Hi Noor,

For your rigid, flat, frictionless disc pressed into a thick elastic block, you can get the pressure at the centre by trial. Guess a family of pressures with one adjustable exponent $n$, keep the total load fixed, and calculate the dent each one makes. The right pressure is the one whose dent is as flat as the disc.

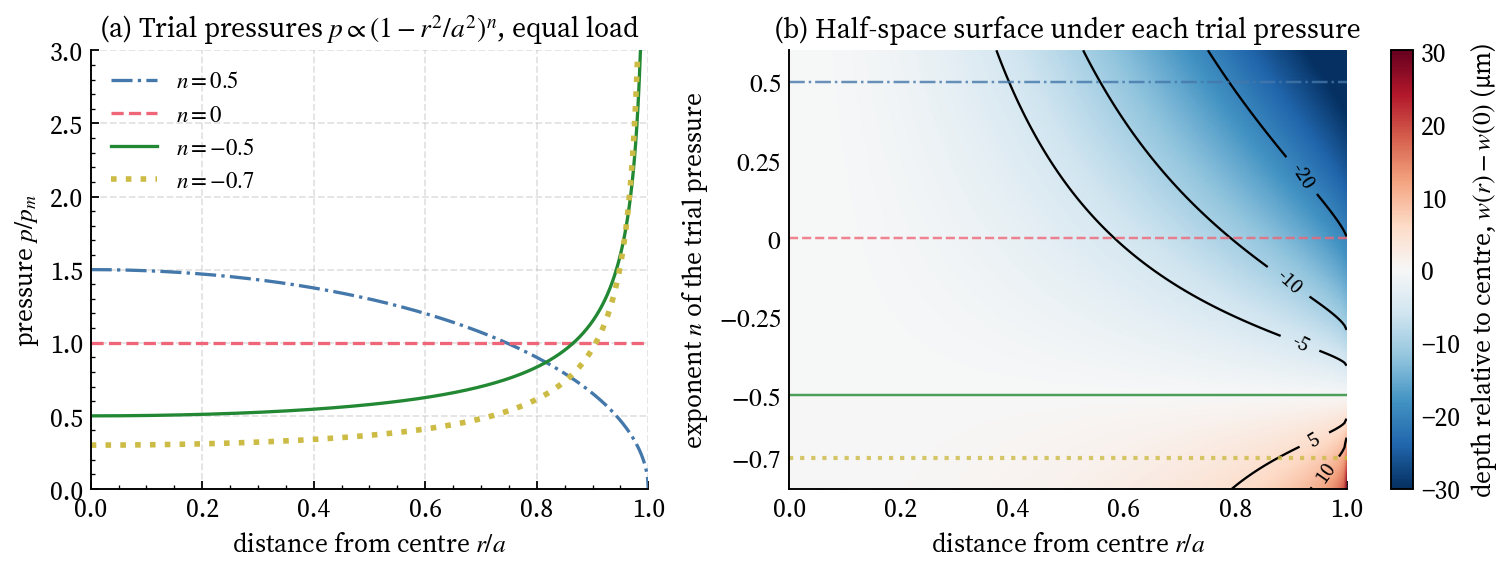

In (b), each horizontal row is one trial. Look for the row that keeps the same pale shade all the way to $r/a=1$, then follow its line colour into (a). Where that curve meets the left axis is your number: the central pressure as a fraction of the mean, $p_m$. Multiply by your 20 kPa.

The exponent moves load between centre and rim. Above the flat row the rim sinks less than the centre (blue); below it, the rim sinks more (red). Even the uniform pressure, $n=0$, leaves a bowl, because each bit of load also pulls down the surface around it, and the centre has loaded neighbours on every side.

The other setting is where you test for flatness. Suppose you accept a 5 µm mismatch with the centre:

- **Test at $r/a=0.8$:** the ±5 contours let through $n$ from about −0.25 to −0.8. The central pressure is $(1+n)\,p_m$, so it could be anywhere from 0.75 down to 0.2 of the mean.
- **Test at the rim:** the same contours end near −0.40 and −0.58, which narrows the range to 0.60–0.42.

So test at the rim, even though the number you want belongs to the centre.

The micrometre scale is for your 150 mm radius, a modulus of 100 MPa and a Poisson ratio of 0.3. Use the pressure only if the block is several times thicker than that radius. On a 2 mm pad of the same material, the central pressure would be almost equal to the mean.

Best,
Tomasi